Miller-induced gate voltage and the parasitic turn-on criterion

STATEMENT

Setting and conventions. An n-channel SiC JFET is the low-side switch of a half bridge. It is off, and the high-side switch turns on. The switch node, which is the drain of the low-side device, then rises at constant slope s from 0 to V and stays at V. All voltages are measured from the source of the low-side device. The symbols are:

vG: voltage of the internal gate node
vD: voltage of the drain
Voff: off-state output voltage of the gate driver
Rg: total resistance between the driver's ideal voltage source and the internal gate node, comprising the driver, external and internal gate resistances
Cgs, Cgd: gate–source and gate–drain capacitances, both constant
Vth: gate threshold voltage, taken as one constant over the drain swing; the channel is off while vG < Vth

The gate has settled at Voff before the ramp starts at t = 0. The ramp ends at T = V/s. Four abbreviations are used:

C = Cgs + Cgd
τ = Rg C
κ = Cgd/C
u = vG − Voff

Thus u is the rise of the gate above its off-state bias.

Result. The gate rise is greatest at the end of the ramp, where it equals

u_pk = Rg Cgd s [1 − exp(−V/(s Rg (Cgs + Cgd)))].   (1)

For every finite slope and every finite Rg it satisfies

u_pk < V Cgd/(Cgs + Cgd) = κV.   (2)

Parasitic turn-on is avoided if and only if

Voff + u_pk < Vth.   (3)

With the off-state margin M = Vth − Voff, which is positive because the device starts in the off state, condition (3) reads u_pk < M.

Two simpler sufficient tests. The bracket in (1) is smaller than 1, so u_pk < Rg Cgd s. Together with (2) this gives two separate guarantees:

Plateau test: Rg Cgd s ≤ M.
Divider test: κV ≤ M.

Either one secures the off state. The divider test contains neither Rg nor s, so a device that passes it is safe at every finite slope and with every finite gate resistance.

FIRST DERIVATION: CURRENT BALANCE IN TIME

Kirchhoff's current law is applied to the internal gate node. Three currents leave the node:

through the resistor to the driver: (vG − Voff)/Rg = u/Rg
through Cgs to the source: Cgs dvG/dt = Cgs du/dt
through Cgd to the drain: Cgd d(vG − vD)/dt = Cgd (du/dt − dvD/dt)

Here Voff is constant, so dvG/dt = du/dt. The three currents add to zero:

u/Rg + Cgs du/dt + Cgd (du/dt − dvD/dt) = 0.

Multiplication by Rg and collection of terms give

τ du/dt + u = Rg Cgd dvD/dt.   (4)

During the ramp, dvD/dt = s, and the right-hand side is the constant P = Rg Cgd s. The difference w = u − P obeys

τ dw/dt = −w,

so w(t) = w(0) exp(−t/τ). The gate starts at its off-state bias, which means u(0) = 0 and w(0) = −P. Therefore

u(t) = Rg Cgd s [1 − exp(−t/τ)] for 0 ≤ t ≤ T.   (5)

This function increases throughout the ramp. After the ramp dvD/dt = 0, and (4) becomes τ du/dt = −u, with the solution

u(t) = u(T) exp(−(t − T)/τ) for t ≥ T.   (6)

The rise now decreases. Its maximum is thus u(T), and T = V/s with τ = Rg (Cgs + Cgd) turns (5) into (1).

For the bound, set x = T/τ = V/(s τ). For x > 0 the inequality 1 − exp(−x) < x holds, because both sides vanish at x = 0 and the left side has the smaller slope, exp(−x) < 1, for x > 0. Hence

u_pk < Rg Cgd s · V/(s Rg C) = V Cgd/C,

which is (2). Since u_pk is the largest value of u, the gate stays below Vth at all times exactly when Voff + u_pk < Vth, which is (3).

SECOND DERIVATION: CHARGE ACCOUNTING AND A GEOMETRIC SERIES

This route uses no differential equation for the ramp. It cuts the ramp into short rises, bounds the effect of one of them by counting charge, and adds the remainders that survive until the end.

Step 1: charge on the gate node. The capacitor charge on the node is Cgs vG + Cgd (vG − vD). Counted from the settled initial state, with the drain voltage starting at 0, its change is C u − Cgd vD. Charge can reach or leave the node through Rg alone. If q(t) denotes the net charge that has left through Rg, conservation of charge gives

C u = Cgd vD − q.   (7)

Step 2: u is never negative while the drain voltage does not fall. Suppose u were negative at some instant, and go back to the last earlier instant at which u was 0. Between the two instants u < 0, so the resistor brings positive charge to the node and q falls. At the same time vD does not fall. By (7), u cannot then have decreased from 0, which contradicts the supposition. Hence u ≥ 0, current flows out through Rg, q ≥ 0, and (7) gives

0 ≤ u ≤ κ vD.   (8)

Step 3: one short rise. Divide the ramp into N equal parts, each with voltage rise δ = V/N and duration h = T/N. Consider a drain voltage that makes one such rise and then stays constant. Let a be the value of u at the end of the rise. From (8), a ≤ κδ. During the rise u is at most κδ, so the charge lost through Rg is at most κδ h/Rg. Insertion into (7) and division by C give a lower bound:

κδ (1 − h/τ) ≤ a ≤ κδ.   (9)

Step 4: survival. Once the drain voltage is constant, Cgs and Cgd lie in parallel as seen from the gate and discharge through Rg. By the law of capacitor discharge, the contribution a shrinks by the factor exp(−h/τ) in each further interval h.

Step 5: sum. The network is linear with constant elements, so the response to the ramp is the sum of the responses to its N parts, and each part gives the same a at its own end. At time T the last part contributes a, the one before it a exp(−h/τ), and so on:

u(T) = a [1 + exp(−h/τ) + … + exp(−(N − 1)h/τ)].

The geometric series has the sum

u(T) = a [1 − exp(−T/τ)] / [1 − exp(−T/(Nτ))].   (10)

Step 6: refinement. Let N grow without limit. By (9), N a is squeezed between κV (1 − T/(Nτ)) and κV, so N a → κV. Further, N [1 − exp(−T/(Nτ))] → T/τ. The left side of (10) does not depend on N, hence

u(T) = κV (τ/T) [1 − exp(−T/τ)].   (11)

With V/T = s and κτ = Rg Cgd this is (1).

Step 7: maximum, bound and criterion. Steps 3 to 6 apply equally to a ramp stopped at any earlier time t, with voltage st in place of V. They give u(t) = κτs [1 − exp(−t/τ)], which rises with t. After T the discharge law makes u fall. The maximum is therefore u(T). Bound (8) gives u(T) ≤ κV. Equality is excluded: u is positive during the ramp, so charge has been lost and q(T) > 0 in (7). This is (2), and comparison of the greatest gate voltage with Vth gives (3).

WHAT EACH ROUTE ASSUMES

Both routes assume that
– the driver holds Voff constant behind an ohmic resistance Rg;
– the gate junction carries displacement current and no conduction current;
– no voltage drops between the source node and the driver's return;
– the drain voltage is imposed by the rest of the half bridge;
– the gate has settled at Voff before the ramp;
– one value of Vth separates the off state from conduction.

The first route assumes in addition that the drain voltage has a derivative on each section of the waveform. Constancy of the capacitances enters when (4) is integrated. With voltage-dependent differential capacitances the current balance keeps the form (4), but τ and the right-hand side then vary during the ramp and (5) no longer follows.

The second route assumes constant capacitances from the start: in the charge (7), in the discharge law and in the superposition of the parts. The constant slope enters at Step 3, where all parts are made alike. Steps 1 and 2 do without it. Bound (8) therefore holds for every drain waveform that rises from 0 to V without falling in between, whatever its shape.

CONSEQUENCES FOR DESIGN

Largest gate resistance. Equation (11) can be written as

u_pk = κV g(x), g(x) = [1 − exp(−x)]/x, x = V/(s Rg C).

Since g(x) is the integral of exp(−xy) over y from 0 to 1, it falls steadily from 1 at x → 0 to 0 at x → ∞. The peak thus grows with Rg and with s, and at fixed V and fixed capacitances it depends on these two through their product.

If M ≥ κV, no limit on Rg arises. If M < κV, put m = M/(κV), which lies between 0 and 1. The limiting x* solves

1 − exp(−x*) = m x*.

The substitution x* = 1/m + w turns this into w exp(w) = −(1/m) exp(−1/m). One root is w = −1/m, which means x* = 0 and is discarded. The other is the principal branch W₀ of the Lambert function:

x* = 1/m + W₀(−(1/m) exp(−1/m)).

The criterion (3) is then equivalent to

Rg < Rmax = V/(s C x*).   (12)

Duration of a false turn-on. If u_pk > M, the gate crosses the threshold upward during the ramp at t₁, from (5), and downward after it at t₂, from (6):

t₁ = −τ ln[1 − M/(Rg Cgd s)],
t₂ = T + τ ln(u_pk/M).

The channel is open for t₂ − t₁.

Reading at the gate terminal. Let Rg consist of an internal part Ri and a remainder Rg − Ri, with all gate capacitance at the internal node. The same current flows through both parts, so the terminal between them rises by u (1 − Ri/Rg). Criterion (3) must be applied to the internal rise u, which is larger than the terminal rise whenever Ri > 0 and u > 0.

WORKED EXAMPLE

A model SiC JFET sees a drain ramp of 30 V/ns up to 800 V. The assumed device parameters are Cgs = 1000 pF, Cgd = 20 pF and Vth = −6 V, the threshold of a normally-on device. The assumed off-state bias is Voff = −15 V. The results below belong to this model.

The ramp lasts T = 26.7 ns. The margin is M = 9 V, and the divider limit is κV = 15.7 V. The divider test fails, so the gate resistance matters. Three values of Rg give:

Rg (Ω) | Rg Cgd s (V) | u_pk (V) | peak vG (V) | state
10 | 6 | 5.56 | −9.44 | stays off
20 | 12 | 8.75 | −6.25 | stays off
30 | 18 | 10.5 | −4.53 | turns on

The first row passes the plateau test. The second fails both simple tests and still meets criterion (3), because the ramp ends before the gate rise reaches M = 9 V. The third violates the criterion: the gate is above threshold from t₁ = 21.2 ns to t₂ = 31.3 ns, a span of 10.1 ns.

The limiting resistance follows from m = 0.574 and x* = 1.24:

Rmax = 21.1 Ω.

The plateau test alone would have allowed M/(Cgd s) = 15 Ω. Since the product s Rg sets the peak, the first resistance in the table tolerates slopes below 63.4 V/ns at the same V, bias and capacitances.

The peak rise u_pk from (1) is compared with its two upper bounds, Rg Cgd s and κV, as Rg varies, with the ramp of 30 V/ns to 800 V, the bias and the device parameters of the example held fixed. At small Rg the peak follows the plateau bound; at larger Rg it bends away and stays below the divider bound. It therefore reaches the margin M = 9 V only at Rmax = 21.1 Ω, whereas the plateau bound reaches it at 15 Ω.

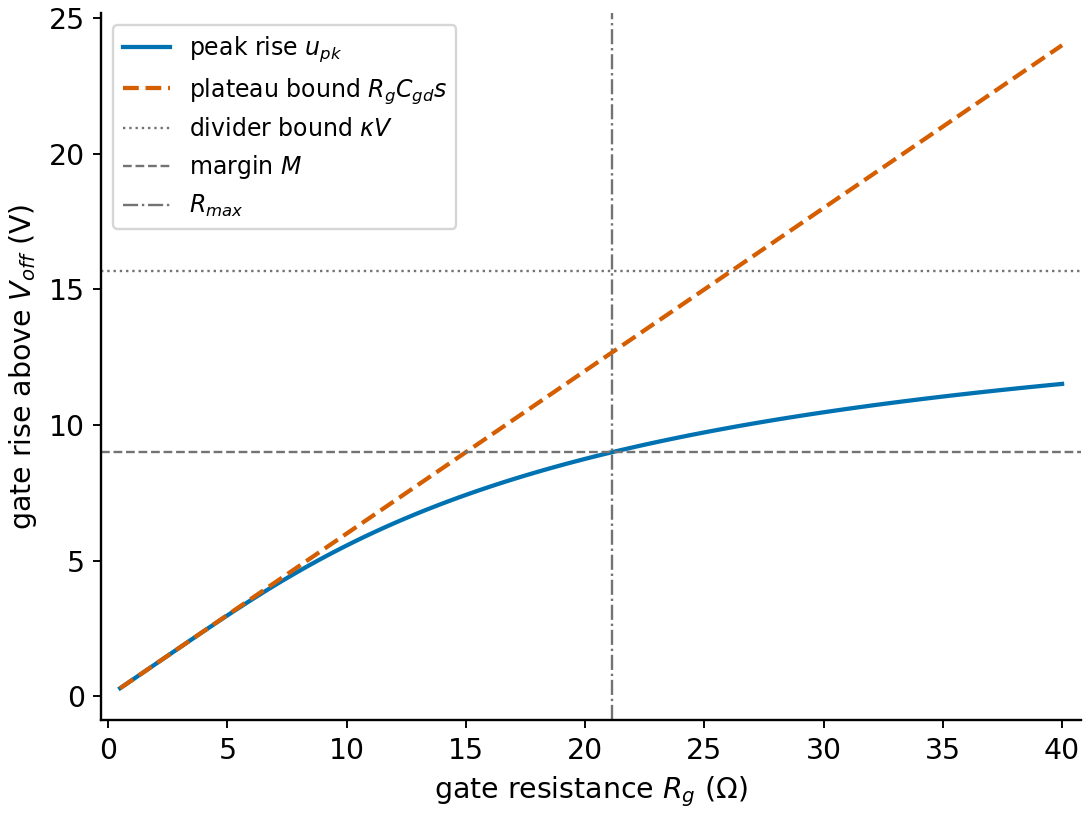

